# FPU-β chain at fixed force, with a Toda companion

## Problem

A classical chain has $N$ atoms of mass $m$ on a line. Atom $0$ is a fixed wall, and a constant force $P$ acts on atom $N$. Bond $i$ has the extension $r_i=x_i-x_{i-1}-d$, with $d$ the bond length at the minimum of the bond energy.

Conventions:

- $P>0$ pushes inwards (compression), $P<0$ pulls.
- $\beta=1/k_BT$ is the inverse temperature. The quartic constant, which gives the FPU-β chain its name, is written $\lambda$.
- Each $r_i$ runs from $-\infty$ to $\infty$.
- The potential energy of the force is counted from $x_N=Nd$, so it is $P\sum_i r_i$.

The bond energy is

$$\phi(r)=\tfrac12\kappa r^2+\tfrac14\lambda r^4 .$$

Data:

| quantity | value | status |
|---|---|---|
| spring constant $\kappa$ | 2 eV/Å² | assumed |
| quartic constant $\lambda$ | 5 eV/Å⁴ | assumed |
| mass $m$ | 100 amu | assumed |
| temperature $T$ | 600 K | given |
| force $P$ in part (c) | 0.02 eV/Å | given |

Find:

- **(a)** the Gibbs energy per atom $g(T,P)$ as a single integral, and its value at $P=0$;
- **(b)** $\langle r^2\rangle$ and the heat capacity per atom at $P=0$;
- **(c)** the mean extension and its temperature derivative under the force $P$;
- **(d)** the mean extension at $P=0$ of a Toda chain with the same quadratic and quartic coefficients;
- **(e)** the force that brings the mean extension of the Toda chain back to zero;
- **(f)** the heat capacities of both chains at 300, 600 and 1200 K.

## Solution

### (a) Takahashi solution

**Factorisation.** The energy in the fixed-force ensemble is

$$H+P\sum_i r_i=\sum_{i=1}^N\left[\frac{p_i^2}{2m}+\phi(r_i)+P r_i\right].$$

The map from $(x_1,\dots,x_N)$ to $(r_1,\dots,r_N)$ is triangular with unit diagonal, so its Jacobian is 1. Each atom is identified by its fixed place in the sequence of bonds, so no factor $1/N!$ enters. The partition function is a product of $N$ equal factors:

$$Y=\left(\frac{z}{\Lambda}\right)^N,\qquad z=\int_{-\infty}^{\infty}e^{-\beta[\phi(r)+Pr]}\,dr,\qquad \Lambda=\frac{h}{\sqrt{2\pi m k_BT}} .$$

Hence

$$g=-k_BT\ln z-\tfrac12k_BT\ln\frac{2\pi m k_BT}{h^2}.$$

The two logarithms are taken together as $\ln(z/\Lambda)$, whose argument is a pure number.

**Derivatives.** From $z$ follow

$$\langle r\rangle=\frac{\partial g}{\partial P},\qquad -\frac{\partial\langle r\rangle}{\partial P}=\beta\left(\langle r^2\rangle-\langle r\rangle^2\right).$$

**Analyticity.** For complex $\beta$ with positive real part, the integrand has modulus $e^{-\mathrm{Re}\beta\,(\phi+Pr)}$. Since $\phi+Pr$ grows at least linearly at both ends, the integral converges uniformly on compact sets of such $\beta$, and $z$ is analytic there. For real $\beta$, $z>0$. So $g$ is analytic in $T$ at every $T>0$, and the chain has no phase transition there.

**Scaling at $P=0$.** Put

$$r=\ell x,\qquad \ell=\sqrt{\frac{k_BT}{\kappa}},\qquad \varepsilon=\frac{\lambda k_BT}{\kappa^2}.$$

Then $\beta\phi=w(x)=\frac12x^2+\frac14\varepsilon x^4$ and $z=\ell J$ with $J=\int e^{-w}dx$.

**The integral.** Complete the square:

$$w=\frac{(1+\varepsilon x^2)^2-1}{4\varepsilon}.$$

Set $1+\varepsilon x^2=\cosh u$, so that $x=\sqrt{2/\varepsilon}\,\sinh(u/2)$ for $x>0$. With $q=1/(8\varepsilon)$ this gives $w=q(\cosh2u-1)$, and with $v=2u$

$$J=\sqrt{\frac{2}{\varepsilon}}\,\frac{e^{q}}{2}\int_0^\infty e^{-q\cosh v}\cosh\frac v4\,dv=\frac{e^{q}K_{1/4}(q)}{\sqrt{2\varepsilon}} .$$

Here $K_\nu$ is the modified Bessel function of the second kind, $K_\nu(q)=\int_0^\infty e^{-q\cosh v}\cosh(\nu v)\,dv$.

**Numbers.**

- $k_BT$ = 0.0517 eV
- $\ell$ = 0.161 Å
- $\varepsilon$ = 0.0646, $q$ = 1.93
- $J$ = 2.41, so $z=\ell J$ = 0.387 Å
- $\Lambda$ = 0.0713 Å
- $g=-k_BT\ln(z/\Lambda)$ = −0.0875 eV per atom

### (b) Fluctuation and heat capacity at $P=0$

**Moments.** Write $M_n=\langle x^n\rangle$ with weight $e^{-w}$. Integrating the derivatives of $xe^{-w}$ and $x^3e^{-w}$ over the line gives

$$1=M_2+\varepsilon M_4,\qquad 3M_2=M_4+\varepsilon M_6 .$$

Since $dJ/d\varepsilon=-\frac14JM_4$,

$$M_2=1+4\varepsilon\frac{d\ln J}{d\varepsilon}.$$

Use $dq/d\varepsilon=-q/\varepsilon$ and $K_{1/4}'=-K_{3/4}-K_{1/4}/(4q)$:

$$\varepsilon\frac{d\ln J}{d\varepsilon}=-\frac14-q+q\frac{K_{3/4}(q)}{K_{1/4}(q)},$$

$$M_2=\frac{1}{2\varepsilon}\left[\frac{K_{3/4}(q)}{K_{1/4}(q)}-1\right].$$

The first moment relation gives $M_2<1$: the quartic term narrows the distribution of $r$.

**Energy.** The mean bond energy is

$$\frac{\langle\phi\rangle}{k_BT}=\frac{M_2}{2}+\frac{\varepsilon M_4}{4}=\frac{1+M_2}{4}.$$

With the kinetic part $k_BT/2$ the energy per atom is $u=\frac14k_BT(3+M_2)$.

**Temperature derivative of $M_2$.** At fixed $\kappa$ and $\lambda$, $\varepsilon\propto T$, so $T\,dM_2/dT=\varepsilon\,dM_2/d\varepsilon$. Define

$$D=-\varepsilon\frac{dM_2}{d\varepsilon}=\frac{\varepsilon}{4}(M_6-M_2M_4)=\frac14\left(2M_2+M_2^2-M_4\right).$$

The last form uses both moment relations. $D$ is $\varepsilon/4$ times the covariance of $x^2$ and $x^4$. Both are increasing functions of $x^2$, so $D>0$.

**Heat capacity.** Differentiating $u$,

$$c=\frac{k_B}{4}\left(3+M_2-D\right).$$

**Numbers.**

- $M_2$ = 0.865, $M_4=(1-M_2)/\varepsilon$ = 2.09, $D$ = 0.0982
- $\langle r^2\rangle=\ell^2M_2$ = 0.0224 Å²
- $c$ = 0.942 $k_B$ = 0.0812 meV/K per atom

### (c) Extension under force

**At $P=0$.** $\phi$ is even, so $\langle r\rangle=0$ at every $T>0$: the unloaded FPU-β chain has no thermal expansion.

**To first order in $P$.** The derivative of $\langle r\rangle$ from part (a), taken at $P=0$, gives

$$\langle r\rangle=-\beta P\langle r^2\rangle=-\frac{P}{\kappa}M_2,\qquad \left(\frac{\partial\langle r\rangle}{\partial T}\right)_P=\frac{P}{\kappa}\frac{D}{T}.$$

The stiffness per bond is $\kappa/M_2$, which is larger than $\kappa$ and rises with $T$. To this order a compressed chain therefore lengthens on heating, and a stretched chain shortens.

**Numbers.**

- $\kappa/M_2$ = 2.31 eV/Å²
- $\langle r\rangle$ = −0.00865 Å
- $(\partial\langle r\rangle/\partial T)_P$ = 1.64 × 10⁻⁶ Å/K

**Check at the full force.** Without expansion in $P$, the weight is $e^{-w_P}$ with $w_P=w+\pi_Px$ and $\pi_P=P/\sqrt{\kappa k_BT}$ = 0.0622. Then

$$\langle r\rangle=\ell\langle x\rangle,\qquad \left(\frac{\partial\langle r\rangle}{\partial T}\right)_P=\frac{\ell}{T}\left(\langle xw_P\rangle-\langle x\rangle\langle w_P\rangle\right).$$

Numerical integration gives −0.00865 Å and 1.63 × 10⁻⁶ Å/K. Both agree with the first-order values to within two percent.

### (d) Toda companion

**Potential.** Take

$$\phi_T(r)=\frac ab e^{-br}+ar,\qquad a,b>0.$$

Its minimum is at $r=0$, and its derivatives there are

$$\phi_T''=ab,\qquad \phi_T'''=-ab^2,\qquad \phi_T''''=ab^3 .$$

The FPU-β bond has $\phi''=\kappa$, $\phi'''=0$ and $\phi''''=6\lambda$ at $r=0$. Matching the second and fourth derivatives,

$$b=\sqrt{\frac{6\lambda}{\kappa}},\qquad a=\frac{\kappa}{b}.$$

Up to fourth order the two bonds then differ by the cubic term $-ab^2r^3/6$ and by the constant $a/b$.

**The integral.** Require $a+P>0$ for convergence at large $r$. Substitute $y=(\beta a/b)e^{-br}$, so $dr=-dy/(by)$:

$$z_T=\int_{-\infty}^{\infty}e^{-\beta[\phi_T+Pr]}dr=\frac1b\left(\frac{\beta a}{b}\right)^{-s}\int_0^\infty y^{s-1}e^{-y}dy=\frac{\Gamma(s)}{b}\left(\frac{\beta a}{b}\right)^{-s},$$

$$s=\frac{\beta(a+P)}{b}.$$

**Mean extension.** At fixed $T$, $\partial s/\partial P=\beta/b$. With $\psi=\Gamma'/\Gamma$,

$$\langle r\rangle_T=-k_BT\frac{\partial\ln z_T}{\partial P}=\frac1b\left[\ln\frac{\beta a}{b}-\psi(s)\right].$$

At $P=0$, $s$ becomes $s_0=\beta a/b=1/(6\varepsilon)$. For large $s_0$, $\psi(s_0)=\ln s_0-1/(2s_0)+O(s_0^{-2})$, so at low temperature

$$\langle r\rangle_T\to\frac{1}{2bs_0}=\frac{k_BT}{2a}.$$

**Numbers.**

- $b$ = 3.87 Å⁻¹, $a$ = 0.516 eV/Å, $s_0$ = 2.58
- $\langle r\rangle_T$ = 0.0533 Å at $P=0$
- low-temperature form $k_BT/(2a)$ = 0.0501 Å

The full value is the larger of the two. The FPU-β chain with the same $\kappa$ and $\lambda$ has $\langle r\rangle=0$ at this temperature.

### (e) Force that cancels the expansion

Setting $\langle r\rangle_T=0$ gives

$$\psi(s_*)=\ln s_0,\qquad P_*=bk_BT\,(s_*-s_0).$$

For large $s_0$ write $s_*=s_0+\delta$. The expansion of $\psi$ gives $\ln(1+\delta/s_0)=1/(2s_0)+O(s_0^{-2})$, so $\delta\to\frac12$ and

$$P_*\to\tfrac12bk_BT .$$

**Numbers.** The root is $s_*$ = 3.06, so $P_*$ = 0.0969 eV/Å. The low-temperature form gives 0.100 eV/Å. The sign is positive: the chain has to be compressed.

### (f) Heat capacities at $P=0$

**Toda chain.** Integrating the derivative of $e^{-\beta\phi_T}$ gives $\langle\phi_T'\rangle=0$, so $\langle e^{-br}\rangle=1$. The mean bond energy above the minimum is then

$$\langle\phi_T\rangle-\frac ab=a\langle r\rangle_T=\frac ab\left[\ln s_0-\psi(s_0)\right].$$

With $ds_0/dT=-s_0/T$ and the kinetic part $k_B/2$,

$$c_T=k_B\left[\tfrac12+s_0^2\psi'(s_0)-s_0\right].$$

**Low temperature.** For the FPU-β chain, the Gaussian moments $\langle x^4\rangle=3$ and $\langle x^6\rangle=15$ give

$$M_2=1-\tfrac{\varepsilon}{4}(15-3)+O(\varepsilon^2)=1-3\varepsilon+O(\varepsilon^2),$$

so $u=k_BT(1-\frac34\varepsilon)$ to this order. For the Toda chain use $\psi'(s)=1/s+1/(2s^2)+1/(6s^3)+\dots$ and $s_0=1/(6\varepsilon)$. To first order in $\varepsilon$,

$$\frac{c}{k_B}=1-\tfrac32\varepsilon,\qquad \frac{c_T}{k_B}=1+\varepsilon .$$

**Origin of the difference.** In the variable $x$, $br=x/\sqrt{s_0}$, so the term of order $r^n$ in $\beta\phi_T$ scales as $s_0^{1-n/2}$. At order $1/s_0$ the quartic term enters once and the cubic term twice. The quartic term is common to both chains, so the cubic term supplies the difference $\frac52\varepsilon$ and reverses the sign of the correction.

**Values from the full formulas.**

| $T$ (K) | $\varepsilon$ | $M_2$ | $c/k_B$, FPU-β | $c_T/k_B$, Toda | $\langle r\rangle_T$ (Å) |
|---|---|---|---|---|---|
| 300 | 0.0323 | 0.921 | 0.964 | 1.03 | 0.0258 |
| 600 | 0.0646 | 0.865 | 0.942 | 1.06 | 0.0533 |
| 1200 | 0.129 | 0.785 | 0.913 | 1.12 | 0.112 |

In all three rows the FPU-β value lies below $k_B$ and the Toda value above it.

How far up in temperature do the first-order forms describe the two heat capacities? The plot compares them with the full formulas at $P=0$, with $\kappa$ = 2 eV/Å² and $\lambda$ = 5 eV/Å⁴ held fixed. The Toda curve stays close to its straight line up to 1200 K, while the FPU-β curve bends away from its line much earlier and falls more slowly.

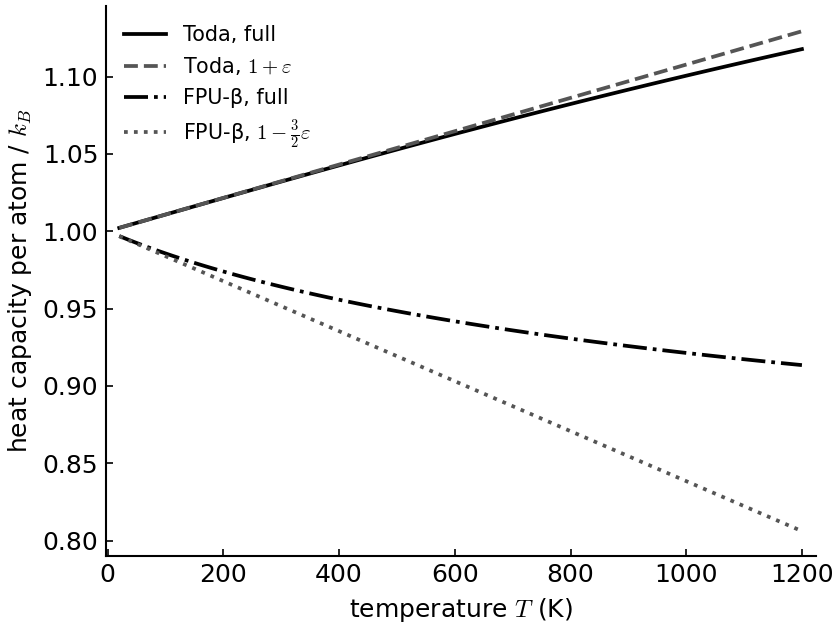

## Result

For classical nearest-neighbour chains at fixed force, one integral over one bond gives the thermodynamics:

$$g=-k_BT\ln\frac{z}{\Lambda},\qquad z_{\text{FPU-β}}(P=0)=\sqrt{\frac{k_BT}{\kappa}}\,\frac{e^{q}K_{1/4}(q)}{\sqrt{2\varepsilon}},\qquad z_T=\frac{\Gamma(s)}{b}\left(\frac{\beta a}{b}\right)^{-s}.$$

At 600 K and $P=0$ the model FPU-β chain has $\langle r\rangle=0$ and $c$ = 0.942 $k_B$ per atom. Its Toda companion has $\langle r\rangle_T$ = 0.0533 Å and $c_T$ = 1.06 $k_B$ per atom.